# On-top density and the geminal correction along bond breaking

When the overlap of the atomic orbitals is neglected, the integrated on-top density of a two-electron bond between identical atoms, with the same fixed orbital on each, is proportional to the ionic weight of the reference function. In the orbital model of Section 1, with the overlap neglected and a geminal that is short compared with the bond, the explicitly correlated (F12) geminal correction is proportional to the same weight. This page derives the two statements and follows the ionic weight to dissociation for two references: restricted Hartree–Fock (RHF), and the complete active space of two electrons in two orbitals, CAS(2,2). It ends with a model of the s pair of stretched Cu₂.

## 1. Premises and conventions

We use atomic units, with lengths in bohr ($a_0$) and energies in hartree ($E_h$). Two electrons in a singlet state move in the field of two identical cores a distance $R$ apart. The spatial wave function is real, symmetric and normalised to one. Without the constant repulsion of the cores, the nonrelativistic Hamiltonian is

$$H=H_0+\frac1{r_{12}},\qquad H_0=h(1)+h(2),\qquad h=-\tfrac12\nabla^2+v_{\rm core},$$

where $v_{\rm core}$ is a local potential.

The atomic orbitals $a$ and $b$ are copies of one real, normalised, spherical function, centred on the two nuclei. They and their gradients are bounded and decay exponentially. With the overlap $S=\langle a|b\rangle$, the orthonormal molecular orbitals are

$$\sigma_g=\frac{a+b}{\sqrt{2(1+S)}},\qquad \sigma_u=\frac{a-b}{\sqrt{2(1-S)}}.$$

In a two-electron function the first factor belongs to electron 1, so $ab$ stands for $a(\mathbf r_1)\,b(\mathbf r_2)$. The products $\sigma_g\sigma_u$ and $\sigma_u\sigma_g$ are odd under inversion. The general even singlet built from the two orbitals is therefore

$$\psi=c_g\,\sigma_g\sigma_g-c_u\,\sigma_u\sigma_u,\qquad c_g^2+c_u^2=1. \tag{1}$$

The RHF reference has $c_g=1$ and $c_u=0$. In the CAS(2,2) reference the two coefficients minimise the energy. The orbitals are held fixed in both.

Three model premises are used, and each step names those it needs.

- **P1, orbital model.** $\sigma_g$ and $\sigma_u$ are taken to be eigenfunctions of $h$ with eigenvalues $\varepsilon-\tau$ and $\varepsilon+\tau$. The hopping integral $\tau$ is positive and tends to zero as $R\to\infty$.
- **P2, zero differential overlap.** $S$ and all other integrals that contain the product $a(\mathbf r)b(\mathbf r)$ at one point are set to zero, except that $\tau$ is kept as a parameter. P1 then reads $ha=\varepsilon a-\tau b$ and $hb=\varepsilon b-\tau a$.
- **P3, geminal short compared with the bond.** The correlation factor $f(r_{12})$ of Section 5 and its derivative are set to zero where they multiply $ab$ or $ba$.

The probability density of the separation vector $\mathbf s$ of the electrons is

$$I(\mathbf s)=\int|\psi(\mathbf r,\mathbf r+\mathbf s)|^2\,d^3r,$$

so the expectation value of a function of $r_{12}$ is its integral over $\mathbf s$ with the weight $I$. We define the integrated on-top density as

$$P=I(\mathbf 0)=\int|\psi(\mathbf r,\mathbf r)|^2\,d^3r=\langle\psi|\delta(\mathbf r_1-\mathbf r_2)|\psi\rangle. \tag{2}$$

A pair density normalised to $N(N-1)=2$ has the on-top value $2|\psi(\mathbf r,\mathbf r)|^2$, whose integral is $2P$.

## 2. Ionic and covalent parts of the reference

Multiplying out the molecular orbitals gives

$$\sigma_g\sigma_g=\frac{(aa+bb)+(ab+ba)}{2(1+S)},\qquad \sigma_u\sigma_u=\frac{(aa+bb)-(ab+ba)}{2(1-S)}.$$

The products $aa$ and $bb$ put both electrons on one atom and are called ionic. The products $ab$ and $ba$ put one electron on each atom and are called covalent. Equation (1) becomes

$$\psi=A_{\rm i}\,(aa+bb)+A_{\rm c}\,(ab+ba), \tag{3}$$

$$A_{\rm i}=\frac{c_g}{2(1+S)}-\frac{c_u}{2(1-S)},\qquad A_{\rm c}=\frac{c_g}{2(1+S)}+\frac{c_u}{2(1-S)}.$$

Under P2 the functions $\Phi_{\rm ion}=(aa+bb)/\sqrt2$ and $\Phi_{\rm cov}=(ab+ba)/\sqrt2$ are orthonormal, and

$$\psi=\frac{c_g-c_u}{\sqrt2}\,\Phi_{\rm ion}+\frac{c_g+c_u}{\sqrt2}\,\Phi_{\rm cov}. \tag{4}$$

The ionic weight $w$ is the square of the first coefficient. With $c_g^2+c_u^2=1$ it is

$$w=2A_{\rm i}^2=\frac{(c_g-c_u)^2}{2}=\frac{1-2c_gc_u}{2}. \tag{5}$$

## 3. The integrated on-top density

Put $\mathbf r_1=\mathbf r_2=\mathbf r$ in (3), with the overlap still kept:

$$\psi(\mathbf r,\mathbf r)=A_{\rm i}\left[a(\mathbf r)^2+b(\mathbf r)^2\right]+2A_{\rm c}\,a(\mathbf r)b(\mathbf r).$$

Its square, with all orbitals taken at $\mathbf r$, is

$$A_{\rm i}^2\,(a^4+b^4)+4A_{\rm i}A_{\rm c}\,(a^3b+ab^3)+(2A_{\rm i}^2+4A_{\rm c}^2)\,a^2b^2.$$

Define $P_0=\int a^4\,d^3r$ and $M_{mn}=\int a^mb^n\,d^3r$. Reflection in the midplane of the bond exchanges $a$ and $b$, so $\int b^4\,d^3r=P_0$ and $M_{13}=M_{31}$. Integration then gives

$$P=2A_{\rm i}^2P_0+8A_{\rm i}A_{\rm c}M_{31}+(2A_{\rm i}^2+4A_{\rm c}^2)\,M_{22}. \tag{6}$$

P2 removes $M_{31}$ and $M_{22}$, and (5) turns the remaining term into the first result:

$$\boxed{P=wP_0=\frac{1-2c_gc_u}{2}\int a^4\,d^3r.} \tag{7}$$

By (2), $P_0$ is the integrated on-top density of the ionic product $aa$. The covalent part has dropped out because electrons in orbitals that do not overlap cannot be at the same point.

### Orbitals of 1s form

For $a=(\zeta^3/\pi)^{1/2}e^{-\zeta r_a}$, where $r_a$ is the distance from the nucleus of $a$,

$$P_0=\frac{\zeta^6}{\pi^2}\,4\pi\int_0^\infty r^2e^{-4\zeta r}\,dr=\frac{\zeta^6}{\pi^2}\,\frac{8\pi}{(4\zeta)^3}=\frac{\zeta^3}{8\pi}. \tag{8}$$

The overlap terms follow from the two-centre integral $\Omega(\alpha,\beta;R)=\int e^{-\alpha r_a-\beta r_b}\,d^3r$. In the spheroidal coordinates $\mu=(r_a+r_b)/R$ and $\nu=(r_a-r_b)/R$ it is

$$\Omega=\frac{\pi R^3}{4}\int_1^\infty d\mu\int_{-1}^1d\nu\,(\mu^2-\nu^2)\,e^{-(\alpha+\beta)R\mu/2}\,e^{-(\alpha-\beta)R\nu/2}.$$

Each term is a product of two integrals of a polynomial times an exponential. For $\alpha\ne\beta$ they give

$$\Omega=\frac{8\pi}{(\alpha^2-\beta^2)^2}\left[\alpha e^{-\beta R}+\beta e^{-\alpha R}+\frac{4\alpha\beta\,(e^{-\alpha R}-e^{-\beta R})}{(\alpha^2-\beta^2)R}\right], \tag{9}$$

and for equal exponents

$$\Omega(\alpha,\alpha;R)=\frac{\pi}{\alpha^3}\,T(\alpha R),\qquad T(x)=e^{-x}\left(1+x+\frac{x^2}{3}\right).$$

With $\rho=\zeta R$, the exponent pairs $(\zeta,\zeta)$, $(2\zeta,2\zeta)$ and $(3\zeta,\zeta)$ yield

$$S=T(\rho),\qquad \frac{M_{22}}{P_0}=T(2\rho),\qquad \frac{M_{31}}{P_0}=\frac{(6\rho-3)e^{-\rho}+(2\rho+3)e^{-3\rho}}{2\rho}. \tag{10}$$

All three decay exponentially, so the difference between (6) and (7) tends to zero as $R\to\infty$, whatever the coefficients.

## 4. The ionic weight along the bond

This section uses P1 and P2. They give $(H_0-2\varepsilon)\,aa=-\tau(ab+ba)$ and the same for $bb$, hence $(H_0-2\varepsilon)\Phi_{\rm ion}=-2\tau\Phi_{\rm cov}$.

The repulsion $1/r_{12}$ does not couple $\Phi_{\rm ion}$ to $\Phi_{\rm cov}$, because each such integral contains $a(\mathbf r)b(\mathbf r)$. Its expectation value in $\Phi_{\rm ion}$ is $U=\langle aa|r_{12}^{-1}|aa\rangle$. In $\Phi_{\rm cov}$ it is the repulsion of two spherical unit charges that do not overlap, which is $1/R$ by the shell theorem. We consider distances at which $\Delta=U-1/R$ is positive. In the basis $(\Phi_{\rm ion},\Phi_{\rm cov})$,

$$H=2\varepsilon+\frac1R+\begin{pmatrix}\Delta&-2\tau\\-2\tau&0\end{pmatrix}.$$

Write $c_g=\cos\theta$ and $c_u=\sin\theta$. Then $w=(1-\sin2\theta)/2$, and the product of the two coefficients in (4) is $\tfrac12\cos2\theta$. The energy of the reference is

$$E(\theta)=2\varepsilon+\frac1R+\frac\Delta2-\frac12\left(\Delta\sin2\theta+4\tau\cos2\theta\right).$$

The bracket is the scalar product of the unit vector $(\sin2\theta,\cos2\theta)$ with $(\Delta,4\tau)$, and it is largest when the two are parallel. The CAS(2,2) solution therefore has

$$2c_gc_u=\frac{\Delta}{\sqrt{\Delta^2+16\tau^2}},\qquad w_{\rm CAS}=\frac12\left(1-\frac{\Delta}{\sqrt{\Delta^2+16\tau^2}}\right). \tag{11}$$

Inverting (4) gives its coefficients as $c_{g,u}=(\sqrt{1-w}\pm\sqrt w)/\sqrt2$. Expansion of the square root in (11) gives

$$w_{\rm CAS}=\frac{4\tau^2}{\Delta^2}+O\!\left(\frac{\tau^4}{\Delta^4}\right).$$

As $R\to\infty$, $\tau\to0$ and $\Delta\to U$, so $w_{\rm CAS}\to0$ and $c_g,c_u\to1/\sqrt2$. The RHF reference has $c_u=0$, so (5) gives $w_{\rm RHF}=1/2$ at every distance.

## 5. The geminal correction

Let $p=|\sigma_g\rangle\langle\sigma_g|+|\sigma_u\rangle\langle\sigma_u|$ project on the two orbitals, and let $Q=(1-p_1)(1-p_2)$, where the index names the electron. By P1, $Q$ commutes with $H_0$. We add to the reference the function

$$\chi=t\,Qf\psi,\qquad f(r_{12})=-\frac{e^{-\gamma r_{12}}}{\gamma},$$

with an amplitude $t$ and a correlation factor of range $1/\gamma$. The projector makes $\chi$ orthogonal to both orbitals in each electron, so $\chi$ contains nothing that a change of $c_g$ and $c_u$ could describe.

We define the geminal correction by

$$E_{\rm F12}=2\langle\chi|r_{12}^{-1}|\psi\rangle+\langle\chi|H_0-2\varepsilon|\chi\rangle. \tag{12}$$

For $\tau=0$ the reference is an eigenfunction of $H_0$ with eigenvalue $2\varepsilon$, and (12) is the Hylleraas functional for the second-order energy of double replacements, with $1/r_{12}$ as the perturbation. We adopt it for all $\tau$ and use the same $H_0$ for both references, so that they differ through $c_g$ and $c_u$ alone. Inserting $\chi$ gives

$$E_{\rm F12}=2tV+t^2B,\qquad V=\langle\psi|fQ\,r_{12}^{-1}|\psi\rangle,\qquad B=\langle Qf\psi|H_0-2\varepsilon|Qf\psi\rangle. \tag{13}$$

### The amplitude from the cusp condition

If $\chi$ is varied freely in the range of $Q$, (12) is stationary when

$$(H_0-2\varepsilon)\chi=-Q\,r_{12}^{-1}\psi.$$

In centre-of-mass and relative coordinates the kinetic energy contains $-\nabla_s^2$, because the reduced mass is $1/2$. Fix the centre of mass at a point $\mathbf r$ away from the nuclei, and let the spherical average of $\chi$ be $\chi_0+ks+\dots$ Since $\nabla_s^2s=2/s$, the singular term on the left is $-2k/s$. The singular term on the right is $-\psi(\mathbf r,\mathbf r)/s$, so

$$k=\tfrac12\,\psi(\mathbf r,\mathbf r).$$

For our $\chi$, the expansion $f=-1/\gamma+s+\dots$ supplies the linear term $t\,\psi(\mathbf r,\mathbf r)\,s$. The parts that $Q$ removes are finite sums of products of one-electron functions, smooth away from the nuclei, and their spherical averages have no term linear in $s$. Hence $k=t\,\psi(\mathbf r,\mathbf r)$, and the cusp condition fixes $t=1/2$. We keep this value for every $\gamma$.

### An identity for the kinetic term

For real functions $g$ and $\phi$ of both electrons, the product rule gives

$$H_0(g\phi)=gH_0\phi-\sum_{i=1}^2\left(\nabla_ig\cdot\nabla_i\phi+\tfrac12\,\phi\,\nabla_i^2g\right).$$

Multiply by $g\phi$ and integrate. For a decaying $\phi$, integration by parts turns $-\tfrac12\int g\phi^2\nabla_i^2g$ into $\tfrac12\int\phi^2|\nabla_ig|^2+\int g\phi\,\nabla_ig\cdot\nabla_i\phi$. The second piece cancels the mixed term, which leaves

$$\langle g\phi|H_0-2\varepsilon|g\phi\rangle=\frac12\sum_{i=1}^2\int\phi^2\,|\nabla_ig|^2+\langle\phi|g^2(H_0-2\varepsilon)|\phi\rangle. \tag{14}$$

For $g=f(r_{12})$ both squared gradients equal $f'^2$, and the first term on the right is $\langle\phi|f'^2|\phi\rangle$.

## 6. The short-range limit

Let $\gamma\to\infty$ at fixed $\psi$. This section uses P1 and needs neither P2 nor P3. From $\int_0^\infty s^ne^{-\lambda s}ds=n!/\lambda^{n+1}$ and $d^3s=4\pi s^2ds$,

$$\int\frac fs\,d^3s=-\frac{4\pi}{\gamma^3},\quad \int f'^2\,d^3s=\frac{\pi}{\gamma^3},\quad \int f\,d^3s=-\frac{8\pi}{\gamma^4},\quad \int f^2\,d^3s=\frac{\pi}{\gamma^5}.$$

**Projector terms.** Write $Qf\psi=f\psi-\eta$ with $\eta=(p_1+p_2-p_1p_2)f\psi$. Each term of $\eta$ contains a convolution of $f$ with a product of two orbitals. Such a convolution and its gradient are bounded by a constant times $\int|f|\,d^3s$, so $\eta$ and its gradient are $O(\gamma^{-4})$. The contribution of $\eta$ to $V$ is therefore $O(\gamma^{-4})$. Because $Q$ commutes with $H_0$,

$$B=\langle f\psi|H_0-2\varepsilon|f\psi\rangle-\langle\eta|H_0-2\varepsilon|\eta\rangle,$$

and the last term is $O(\gamma^{-8})$.

**Remaining terms.** Apply (14) with $g=f$ and $\phi=\psi$. The function $(H_0-2\varepsilon)\psi=-2\tau(c_g\sigma_g\sigma_g+c_u\sigma_u\sigma_u)$ is bounded, so the last term of (14) is of the order of $\int f^2d^3s$, that is $O(\gamma^{-5})$. The exponentials confine $s$ to the order of $1/\gamma$, where $I(\mathbf s)=P+O(s)$. Therefore

$$V=\int I\,\frac fs\,d^3s+O(\gamma^{-4})=-\frac{4\pi P}{\gamma^3}+O(\gamma^{-4}),$$

$$B=\int I\,f'^2\,d^3s+O(\gamma^{-5})=\frac{\pi P}{\gamma^3}+O(\gamma^{-4}).$$

With $t=1/2$, (13) reads $E_{\rm F12}=V+B/4$, and we obtain the second result:

$$\boxed{E_{\rm F12}=-\frac{15\pi}{4}\,\frac{P}{\gamma^3}+O(\gamma^{-4}).} \tag{15}$$

At leading order the reference enters through its integrated on-top density and through nothing else. Adding P2 and the 1s form, (7) and (8) turn the leading term into

$$E_{\rm F12}\simeq-\frac{15}{64}\,(1-2c_gc_u)\,\frac{\zeta^3}{\gamma^3}.$$

## 7. A geminal of finite range

With P1, P2 and P3 together, the proportionality to $w$ holds at finite $\gamma$ as well. The terms that P3 drops tend to zero as $R\to\infty$. If each electron lies within $R/3$ of its own nucleus, then $r_{12}\ge R/3$ and $\gamma|f|=f'\le e^{-\gamma R/3}$. The probability of all other configurations in $ab$ tends to zero, and $f$ and $f'$ are bounded there. The norms of $f\,ab$ and $f'\,ab$ therefore vanish in the limit.

By P3 and (3), $f\psi=A_{\rm i}\,f\,(aa+bb)$. Let $\langle\cdots\rangle$ denote the average with both electrons distributed as $a^2$, and define the one-electron averages

$$\bar f(\mathbf r)=\int a(\mathbf r')^2f(|\mathbf r-\mathbf r'|)\,d^3r',\qquad \bar u(\mathbf r)=\int\frac{a(\mathbf r')^2}{|\mathbf r-\mathbf r'|}\,d^3r'.$$

Under P2, $p=|a\rangle\langle a|+|b\rangle\langle b|$, and its $b$ part gives zero on $f\,aa$. Thus $p_1f\,aa=\bar f(\mathbf r_2)\,aa$, $p_2f\,aa=\bar f(\mathbf r_1)\,aa$ and $p_1p_2f\,aa=\langle f\rangle\,aa$, so that

$$Qf\,aa=g\,aa,\qquad g=f(r_{12})-\bar f(\mathbf r_1)-\bar f(\mathbf r_2)+\langle f\rangle.$$

The function $Qf\,bb$ is the mirror image of this one.

Now insert these functions in (13). An integral that connects $g\,aa$ with $ab$, $ba$, $bb$ or $Qf\,bb$ contains $a(\mathbf r)b(\mathbf r)$ for at least one electron, and P2 removes it. In $B$ this is so because each operator $h$ acts on one electron and leaves that product for the other. Two equal one-centre terms remain, each with the factor $A_{\rm i}^2$. Since $2A_{\rm i}^2=w$, we have $V=wV_{\rm ion}$ and $B=wB_{\rm ion}$, where the subscript marks the value for the reference $aa$.

The first of these values is

$$V_{\rm ion}=\langle g/r_{12}\rangle=\langle f/r_{12}\rangle-2\langle\bar f\,\bar u\rangle+\langle f\rangle\,U. \tag{16}$$

For the second, use (14) with $\phi=aa$. Its last term is $-\tau\langle aa|g^2|ab+ba\rangle$, which vanishes by P2. The two gradient terms are equal by symmetry, and $\nabla_1g=\nabla_1f-\nabla\bar f(\mathbf r_1)$. Averaging $\nabla_1f$ over electron 2 gives $\nabla\bar f(\mathbf r_1)$, so the mixed term in the square is $-2\langle|\nabla\bar f|^2\rangle$ and

$$B_{\rm ion}=\langle|\nabla_1g|^2\rangle=\langle f'^2\rangle-\langle|\nabla\bar f|^2\rangle. \tag{17}$$

This gives the third result:

$$\boxed{E_{\rm F12}=w\,E_{\rm ion}=\frac{P}{P_0}\,E_{\rm ion},\qquad E_{\rm ion}=V_{\rm ion}+\tfrac14B_{\rm ion}.} \tag{18}$$

The ionic value $E_{\rm ion}$ depends on the atomic orbital and on $\gamma$. The bond length and the choice of reference enter through $w$.

### The ionic value for the 1s form

For the reference $aa$, $I(\mathbf s)$ is the integral $M_{22}$ with $R$ replaced by $s$, so (10) gives $I=P_0\,T(2\zeta s)$. With $q=\lambda+2\zeta$, integration term by term yields

$$L_0(\lambda)=\langle e^{-\lambda r_{12}}\rangle=\zeta^3\left(\frac1{q^3}+\frac{6\zeta}{q^4}+\frac{16\zeta^2}{q^5}\right),$$

$$L_1(\lambda)=\left\langle\frac{e^{-\lambda r_{12}}}{r_{12}}\right\rangle=\frac{\zeta^3}{2}\left(\frac1{q^2}+\frac{4\zeta}{q^3}+\frac{8\zeta^2}{q^4}\right).$$

The two-electron averages in (16) and (17) are then

$$U=L_1(0)=\frac{5\zeta}{8},\quad \langle f\rangle=-\frac{L_0(\gamma)}{\gamma},\quad \langle f/r_{12}\rangle=-\frac{L_1(\gamma)}{\gamma},\quad \langle f'^2\rangle=L_0(2\gamma).$$

At a distance $r$ from the nucleus, the definition of $\Omega$ gives $\bar f$ and the shell theorem gives $\bar u$:

$$\bar f(r)=-\frac{\zeta^3}{\pi\gamma}\,\Omega(2\zeta,\gamma;r),\qquad \bar u(r)=\frac{1-(1+\zeta r)e^{-2\zeta r}}{r}.$$

The averages $\langle\bar f\,\bar u\rangle$ and $\langle|\nabla\bar f|^2\rangle$ are radial integrals of $\bar f\,\bar u$ and $(d\bar f/dr)^2$ with the weight $4\zeta^3r^2e^{-2\zeta r}$.

## 8. Dissociation

Inserting the weights of Section 4 in (7) and (18) gives the limits for $R\to\infty$:

| Reference | $2c_gc_u$ | $w$ | $P$ | $E_{\rm F12}$ |
|---|---|---|---|---|
| CAS(2,2) | $1$ | $0$ | $0$ | $0$ |
| RHF | $0$ | $1/2$ | $P_0/2$ | $E_{\rm ion}/2$ |

An isolated atom with one active electron has no pair and hence no geminal correction, so the sum for the two fragments is zero. The CAS(2,2) correction reaches this value, and within P1 to P3 it does so as $4\tau^2E_{\rm ion}/\Delta^2$. The function $\chi$ itself vanishes in the limit, so the conclusion holds for any finite amplitude $t$.

The RHF reference keeps both electrons on the same atom with probability $1/2$ at every distance, and the geminal correlates that part of the function. Its correction tends to half the ionic value, which by (15) is negative for sufficiently large $\gamma$. Whenever $E_{\rm ion}\ne0$, the RHF correction of the dissociated bond differs from the sum of the corrections of its fragments.

## 9. Illustration: the s pair of stretched Cu₂

We model each copper atom as a closed core with one valence s electron in a nodeless orbital of the 1s form. The orbital exponent is assumed to be $\zeta$ = 0.8 $a_0^{-1}$, and the geminal exponent is assumed to be $\gamma$ = 1.0 $a_0^{-1}$. For the hopping integral we assume $\tau=\tau_0\,e^{-\zeta(R-R_0)}$, with the assumed values $\tau_0$ = 1 eV and $R_0$ = 3 Å. All numbers below belong to this model and are not properties of the real molecule.

Equation (8) gives $P_0$ = 0.0204 $a_0^{-3}$, and the on-site repulsion is $U$ = 0.500 $E_h$, or 13.6 eV. The other averages are, in atomic units:

| Average | Value |
|---|---|
| $\langle f/r_{12}\rangle$ | −0.1132 |
| $\langle f\rangle$ | −0.1270 |
| $\langle\bar f\,\bar u\rangle$ | −0.07261 |
| $\langle f'^2\rangle$ | 0.03428 |
| $\langle(d\bar f/dr)^2\rangle$ | 0.004246 |

Equations (16) and (17) give $V_{\rm ion}$ = −0.0315 $E_h$ and $B_{\rm ion}$ = 0.0300 $E_h$. Hence $E_{\rm ion}$ = −0.0239 $E_h$, or −652 meV. At this $\gamma$ the leading term of (15) for the ionic pair is 10 times that value, so we use the finite-range result (18).

Under P1 to P3 the RHF reference has $P$ = 0.0102 $a_0^{-3}$ and $E_{\rm F12}$ = −326 meV at every distance. For CAS(2,2), equations (11) and (18) give:

| $R$ (Å) | $\tau$ (eV) | $\Delta$ (eV) | $w_{\rm CAS}=P/P_0$ | $E_{\rm F12}$ (meV) |
|---|---|---|---|---|
| 3 | 1 | 8.81 | 0.0448 | −29.2 |
| 4 | 0.221 | 10.0 | 0.00193 | −1.26 |
| 5 | 0.0486 | 10.7 | 8.22 × 10⁻⁵ | −0.0536 |
| 6 | 0.0107 | 11.2 | 3.66 × 10⁻⁶ | −0.00239 |

To measure the effect of P2 on the on-top density, we put the same coefficients $c_g$ and $c_u$ into (6) and keep the overlap terms (10):

| $R$ (Å) | $S$ | $P/P_0$, CAS(2,2) | $P/P_0$, RHF |
|---|---|---|---|
| 3 | 0.133 | 0.0242 | 0.439 |
| 4 | 0.0455 | 6.54 × 10⁻⁴ | 0.470 |
| 5 | 0.0144 | 4.75 × 10⁻⁵ | 0.489 |
| 6 | 0.00431 | 6.03 × 10⁻⁶ | 0.496 |

At these distances the overlap terms multiply the CAS(2,2) value by factors between 0.34 and 1.6, so the size of its small remainder depends on P2. With or without them, the CAS(2,2) value falls with distance and is below a tenth of the RHF value in every row. The RHF value with overlap rises towards $1/2$.

The step from (6) to (7), which drops the overlap terms, is shown in the figure by plotting $P/P_0$ against $R$ with and without them, for $\zeta$ = 0.8 $a_0^{-1}$, $\tau_0$ = 1 eV and $R_0$ = 3 Å. In both forms the RHF value stays at or near $1/2$, while the CAS(2,2) value falls by orders of magnitude between 3 and 6 Å. By (18), the two lines under P2 also give $E_{\rm F12}/E_{\rm ion}$.

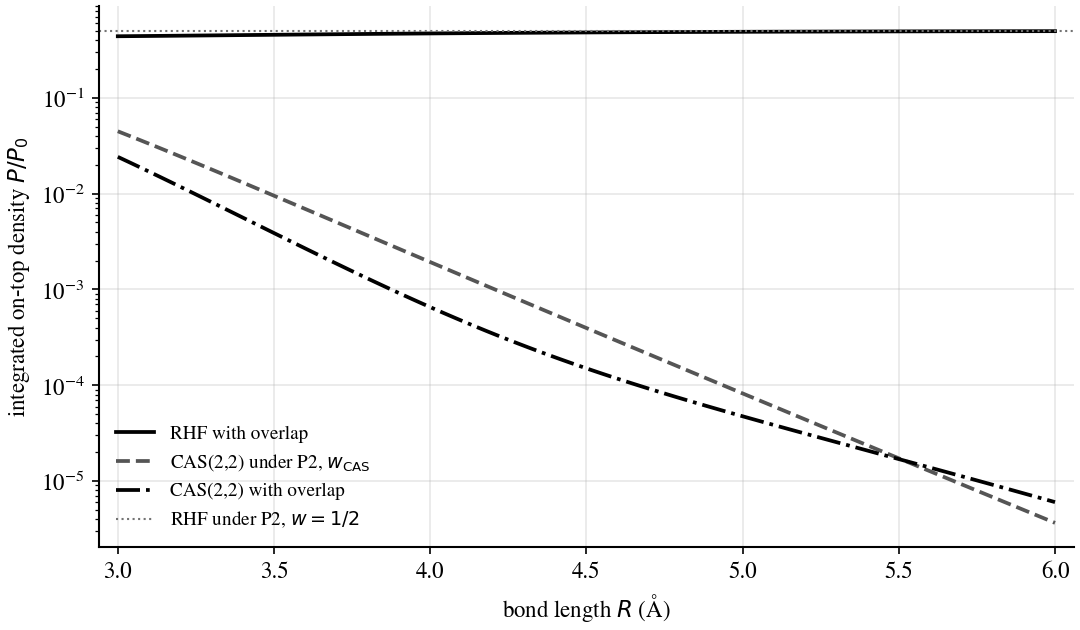

Within P1 to P3, stretching the model bond from 3 Å to infinity takes the CAS(2,2) correction from −29.2 meV to zero. The RHF correction stays at −326 meV, half the ionic value.